## Sheet conductance of a transfer-doped diamond channel

In contact transfer doping, an acceptor at a hydrogen-terminated diamond surface takes an electron from the valence band. It becomes a fixed charge $-e$ and leaves a mobile hole. The fixed charges scatter the holes, and the holes screen the fixed charges. In the limit of strong screening, these two roles remove the hole mass and the dielectric constant from the Born–Boltzmann sheet conductance:

$$
\boxed{G_\infty=\frac{2}{\pi}\frac{e^2}{h}\frac{p}{N}}
$$

Here $p$ is the hole density and $N$ the density of charged acceptors, both per unit area. One acceptor per hole gives $G_\infty=(2/\pi)e^2/h$.

### Premises and conventions

1. The holes occupy one isotropic parabolic subband of mass $m$, with energy $E_k=\hbar^2k^2/2m$ measured into the valence band and spin degeneracy 2. The temperature is zero.
2. Holes and acceptors lie in the plane $z=0$, between diamond of relative permittivity $\kappa_d$ and an outer medium of relative permittivity $\kappa_a$. The thickness of the hole layer is set to zero.
3. The acceptors carry charge $-e$, with $e>0$, and their positions are independent and uniformly distributed. No other scattering is included.
4. Screening is static and linear, in the random-phase approximation. Scattering is taken in the lowest Born order, and transport follows the linear Boltzmann equation.

For an in-plane function, $f_{\mathbf q}=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}f(\mathbf r)$. The sample area is $A$.

The density of states per area and energy is $\nu$ for one spin and $D$ for both:

$$
\nu=\frac{m}{2\pi\hbar^2},\qquad D=2\nu=\frac{m}{\pi\hbar^2}.
$$

Filling a disk of radius $k_F$ in wavevector space with two spins gives

$$
p=2\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{k_F^2}{2\pi},\qquad E_F=\frac pD .
$$

### Step 1: the density response

Let $U_{\mathbf q}$ be the total potential energy of a hole. Static linear response gives $\delta p_{\mathbf q}=-\chi(q)U_{\mathbf q}$, with

$$
\chi(q)=\frac2A\sum_{\mathbf k}\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{E_{\mathbf k+\mathbf q}-E_{\mathbf k}},
$$

where $f_{\mathbf k}$ is the Fermi occupation. In the second term, replace $\mathbf k$ by $-\mathbf k-\mathbf q$. Since $E_{-\mathbf k}=E_{\mathbf k}$, it becomes equal to the first. With $E_{\mathbf k+\mathbf q}-E_{\mathbf k}=\hbar^2(q^2+2kq\cos\theta)/2m$, the response is

$$
\chi(q)=\frac{2m}{\pi^2\hbar^2}\int_0^{k_F}k\,dk\;
\mathcal P\!\int_0^{2\pi}\frac{d\theta}{q^2+2kq\cos\theta},
$$

where $\mathcal P$ denotes the principal value.

For $2k<q$, the angular integral is the standard one,

$$
\int_0^{2\pi}\frac{d\theta}{q^2+2kq\cos\theta}
=\frac{2\pi}{q\sqrt{q^2-4k^2}} .
$$

For $2k>q$, put $t=\tan(\theta/2)$. The integral becomes a constant times $\mathcal P\int_{-\infty}^{\infty}dt/(c^2-t^2)$, with $c^2=(2k+q)/(2k-q)$. An antiderivative is $(2c)^{-1}\ln|(c+t)/(c-t)|$. It vanishes at both infinite ends, and its divergent parts cancel across each pole. The principal value is therefore zero.

States with $k<k_1$, where $k_1\le q/2$, thus contribute

$$
\frac{2m}{\pi^2\hbar^2}\frac{2\pi}{q}\int_0^{k_1}\frac{k\,dk}{\sqrt{q^2-4k^2}}
=D\left[1-\sqrt{1-\frac{4k_1^2}{q^2}}\right].
$$

If $q\le2k_F$, all states up to $k_1=q/2$ are occupied, and occupied states beyond that contribute zero. Hence

$$
\chi(q)=D\qquad(0<q\le2k_F).
$$

Elastic scattering on the Fermi circle transfers $q=2k_F\sin(\theta/2)$, which lies in this interval. The constant response therefore covers every transfer needed below.

### Step 2: the screened acceptor

Consider a sheet charge of Fourier component $\rho_{\mathbf q}$ at $z=0$. Laplace's equation on either side gives the potential $\phi_{\mathbf q}e^{-q|z|}$. The jump of the normal displacement field requires

$$
\varepsilon_0(\kappa_d+\kappa_a)q\,\phi_{\mathbf q}=\rho_{\mathbf q},
\qquad
\phi_{\mathbf q}=\frac{\rho_{\mathbf q}}{2\varepsilon_0\bar\kappa q},
\qquad
\bar\kappa=\frac{\kappa_d+\kappa_a}{2}.
$$

An acceptor at the origin and its screening holes have $\rho_{\mathbf q}=e(-1+\delta p_{\mathbf q})$. With $\delta p_{\mathbf q}=-DU_{\mathbf q}$, the hole energy $U_{\mathbf q}=e\phi_{\mathbf q}$ obeys

$$
U_{\mathbf q}=\frac{e^2}{2\varepsilon_0\bar\kappa q}\left(-1-DU_{\mathbf q}\right).
$$

Solving for $U_{\mathbf q}$ gives

$$
U_{\mathbf q}=-\frac1D\frac{q_s}{q+q_s},
\qquad
q_s=\frac{e^2D}{2\varepsilon_0\bar\kappa}.
$$

The minus sign means that the acceptor attracts holes. Strong screening is the limit $q_s/2k_F\to\infty$. For all transfers $0<q\le2k_F$,

$$
0<1-\frac{q_s}{q+q_s}\le\frac{2k_F}{q_s},
$$

so the limit is uniform over the scattering angles:

$$
U_{\mathbf q}\longrightarrow-\frac1D=-\frac{\pi\hbar^2}{m}.
$$

The induced density component then tends to $\delta p_{\mathbf q}=1$: the screening charge cancels the acceptor charge at every relevant wavevector. The permittivity has disappeared, and the density of states alone sets the scattering strength.

### Step 3: averaging over acceptor positions

Let $M=NA$ acceptors lie at positions $\mathbf R_j$. Between normalised plane waves, the total potential has the matrix element

$$
\langle\mathbf k+\mathbf q|U_{\rm tot}|\mathbf k\rangle
=\frac{U_{\mathbf q}}A\sum_{j=1}^{M}e^{-i\mathbf q\cdot\mathbf R_j}.
$$

For nonzero $\mathbf q$ allowed by periodic boundaries, a uniformly distributed position gives $\langle e^{-i\mathbf q\cdot\mathbf R_j}\rangle=0$. Independence removes the cross terms of the squared sum, while each diagonal term equals 1. Therefore

$$
\left\langle\left|\langle\mathbf k+\mathbf q|U_{\rm tot}|\mathbf k\rangle\right|^2\right\rangle
=\frac{M|U_{\mathbf q}|^2}{A^2}
=\frac{N}{A}|U_{\mathbf q}|^2 .
$$

The acceptors thus add their scattering probabilities. The term with $\mathbf q=0$ leaves the hole momentum unchanged and does not enter momentum relaxation.

### Step 4: momentum relaxation

Fermi's golden rule gives the averaged transition rate

$$
W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\frac NA
|U_{\mathbf k'-\mathbf k}|^2\delta(E_{k'}-E_k).
$$

The potential conserves spin, so the final states are counted with $\nu$. Screening involves holes of both spins and contains $D$.

In an electric field $\mathcal F$ along $x$, write the occupation as $f_0+g$, with $g$ linear in $\mathcal F$. Since $W_{\mathbf k\mathbf k'}=W_{\mathbf k'\mathbf k}$, the Pauli factors cancel in the difference between scattering in and out, and the stationary equation is

$$
e\mathcal F v_x\frac{\partial f_0}{\partial E}
=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(g_{\mathbf k'}-g_{\mathbf k}).
$$

Let $g$ vary with direction as $\cos\varphi$. After scattering by $\theta$, the factor is $\cos(\varphi+\theta)=\cos\varphi\cos\theta-\sin\varphi\sin\theta$. The sine term integrates to zero because $|U_{\mathbf q}|^2$ is even in $\theta$. The collision term is therefore $-g/\tau$, with

$$
\frac1\tau=\frac{2\pi}{\hbar}N\nu
\int_0^{2\pi}\frac{d\theta}{2\pi}(1-\cos\theta)|U_{\mathbf q}|^2 .
$$

In the strong-screening limit, $|U_{\mathbf q}|^2=1/D^2$ is independent of angle, and the average of $1-\cos\theta$ is 1. Thus

$$
\frac1{\tau_\infty}
=\frac{2\pi}{\hbar}N\frac D2\frac1{D^2}
=\frac{\pi N}{\hbar D}
=\frac{\pi^2\hbar N}{m}.
$$

### Step 5: from relaxation time to conductance

The Boltzmann equation gives $g=e\mathcal F\tau v_x(-\partial f_0/\partial E)$. At zero temperature, $-\partial f_0/\partial E=\delta(E-E_F)$. The current per unit width is

$$
J=2e\int\frac{d^2k}{(2\pi)^2}v_xg
=e^2\mathcal F\tau D\frac{v_F^2}{2},
\qquad v_F=\frac{\hbar k_F}{m},
$$

because $v_x^2$ averages to $v_F^2/2$ over the Fermi circle. Using $Dv_F^2/2=k_F^2/(2\pi m)=p/m$, the sheet conductance is

$$
G=\frac J{\mathcal F}=\frac{pe^2\tau}{m}.
$$

Insertion of $\tau_\infty$ gives

$$
G_\infty=\frac{pe^2}{m}\frac{m}{\pi^2\hbar N}
=\frac{e^2}{\pi^2\hbar}\frac pN
=\frac2\pi\frac{e^2}{h}\frac pN ,
$$

where the last equality uses $\hbar=h/2\pi$.

The mass cancels because the squared potential contributes $m^{-2}$, the final density of states contributes $m$, and the acceleration of a hole contributes $m^{-1}$ to the conductance. A heavier hole accelerates more slowly and has more final states to scatter into, but its subband screens more strongly; the three effects together cancel.

The corresponding mobility is

$$
\mu_\infty=\frac{G_\infty}{ep}=\frac2\pi\frac e{hN}.
$$

It depends on the acceptor density but not on the hole density. When transfer doping sets $p=N$, adding acceptors raises the hole density and lowers the mobility by the same factor. Their product stays fixed.

### Finite screening

Let $s=q_s/2k_F$. The potential of Step 2 changes the relaxation rate by the factor

$$
\Phi(s)=\int_0^{2\pi}\frac{d\theta}{2\pi}(1-\cos\theta)
\left[\frac{s}{s+\sin(\theta/2)}\right]^2,
\qquad
G=\frac{G_\infty}{\Phi(s)}.
$$

The bracket is at most 1, so $\Phi\le1$ and $G\ge G_\infty$. Within the stated premises, incomplete screening at transfers up to $2k_F$ raises the conductance above its limit.

An upper bound follows from Jensen's inequality. The weight $(1-\cos\theta)/2\pi$ is nonnegative and integrates to 1. With $x=\sin(\theta/2)$, its mean value of $x$ is

$$
\int_0^{2\pi}\frac{d\theta}{2\pi}(1-\cos\theta)\sin\frac\theta2
=\frac8{3\pi}.
$$

The function $s^2/(s+x)^2$ has second derivative $6s^2/(s+x)^4>0$ and is convex. Its average is therefore at least its value at the mean of $x$, so that

$$
G_\infty\le G\le G_\infty\left(1+\frac8{3\pi s}\right)^2 .
$$

Both bounds meet as $s\to\infty$. Expanding $\Phi$ to first order in $1/s$ gives

$$
\frac G{G_\infty}=1+\frac{16}{3\pi s}+O(s^{-2}).
$$

The dependence on material and density enters through

$$
s=\frac{e^2m}{4\pi\varepsilon_0\bar\kappa\hbar^2\sqrt{2\pi p}} .
$$

A larger mass brings the Born value closer to $G_\infty$, while a larger permittivity or hole density moves it away. At fixed $p/N$, the remaining dependence is confined to $\Phi(s)$, which tends to 1 as $s\to\infty$.

### What the coefficient presupposes

Strong screening does not by itself justify the Boltzmann equation or the lowest Born order. Both can be examined with the quantities already found.

The Boltzmann description presupposes a level broadening $\hbar/\tau$ small compared with $E_F$. In the strong-screening limit,

$$
\frac{\hbar}{\tau_\infty E_F}
=\frac{\pi N/D}{p/D}
=\pi\frac Np .
$$

The condition is therefore $p\gg\pi N$. At $p=N$ the ratio is $\pi$, and the equation is being extended beyond its premise. With the mean free path $\ell=v_F\tau$, the same statement reads

$$
G=\frac{e^2}{h}k_F\ell,\qquad
k_F\ell=\frac2\pi\quad(p=N,\ s\to\infty).
$$

The Born order can be tested by including repeated scattering from one contact potential $U_0=-1/D$. With a short-distance cutoff, the equation $T=U_0+U_0g_0T$ gives the amplitude

$$
T=\frac1{U_0^{-1}-g_0},\qquad
g_0=\int\frac{d^2k}{(2\pi)^2}\frac1{E_F-E_k+i0^+},\qquad
\operatorname{Im}g_0=-\pi\nu .
$$

The denominator has imaginary part $\pi\nu$, so $|T|\le1/(\pi\nu)$ whatever the cutoff-dependent real part. The Born amplitude has magnitude $|U_0|=1/(2\nu)$, which exceeds this bound by the factor $\pi/2$. Replacing $|U_0|^2$ by $|T|^2$ in the Boltzmann rate gives

$$
\frac1{\tau_T}\le\frac{2N}{\pi\hbar\nu}=\frac{4\hbar N}{m},
\qquad
G_T\ge\frac\pi2\frac{e^2}{h}\frac pN .
$$

The coefficient $2/\pi$ thus belongs to the lowest Born order. Repeated scattering from the same contact potential changes it, even where $p\gg N$ secures the Boltzmann premise. For $p=N$, the boxed formula is a reference value of the Born–Boltzmann model and not a controlled prediction of a specimen's conductance.

### Numerical illustration: air-doped hydrogen-terminated diamond

Take $p=N=$ 10¹³ cm$^{-2}$, with one charged acceptor for each hole. The zero-temperature strong-screening formula gives

- sheet conductance $G_\infty=$ 2.47 × 10⁻⁵ S;
- sheet resistance $1/G_\infty=$ 4.05 × 10⁴ Ω per square;
- mobility $\mu_\infty=$ 15.4 cm² V⁻¹ s⁻¹.

To evaluate the finite-screening factor, use the compiled static dielectric constant of diamond, $\kappa_d=$ 5.7 (300 K; Ioffe Institute), as the constant of the zero-temperature model. The hole mass is assumed to be 0.5 free-electron masses, and the outer permittivity is assumed to be $\kappa_a=$ 1. Then

$$
2k_F=2\sqrt{2\pi p},\qquad
q_s=\frac{e^2m}{2\pi\varepsilon_0\bar\kappa\hbar^2}
$$

have the values 1.59 nm⁻¹ and 5.64 nm⁻¹. Their ratio is $s=$ 3.56, and the angular integral is $\Phi=$ 0.655. The Born–Boltzmann conductance of this model is therefore $G=G_\infty/\Phi=$ 3.76 × 10⁻⁵ S, which is 52.6 percent above the strong-screening value.

The screening ratio $s=q_s/2k_F$ is varied in the plot of $G/G_\infty=1/\Phi(s)$, which depends on no other parameter; the vertical line marks the diamond example at $s=$ 3.56. The conductance falls towards the strong-screening limit as $s$ grows. The first-order expansion follows it closely at large $s$ but lies visibly too low at the weak-screening end.

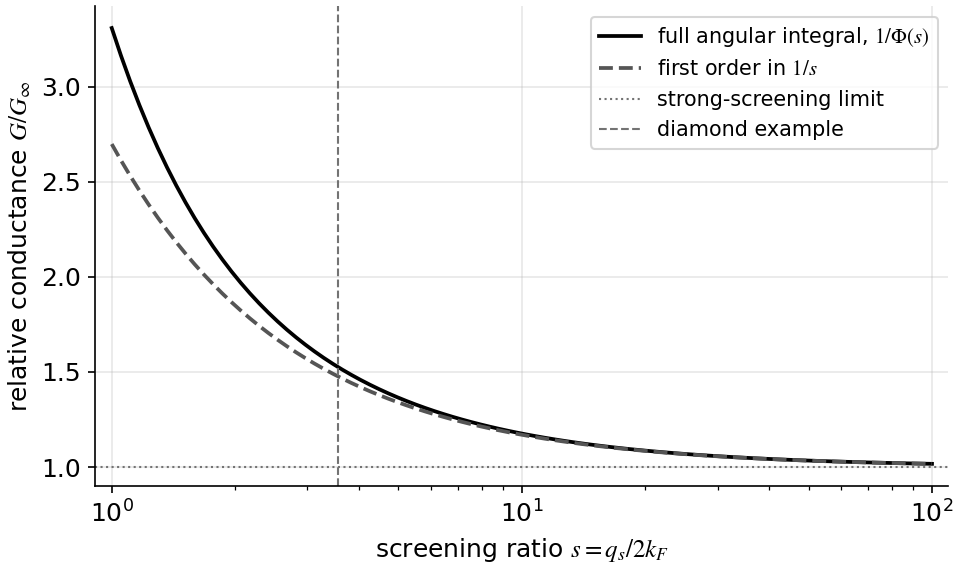

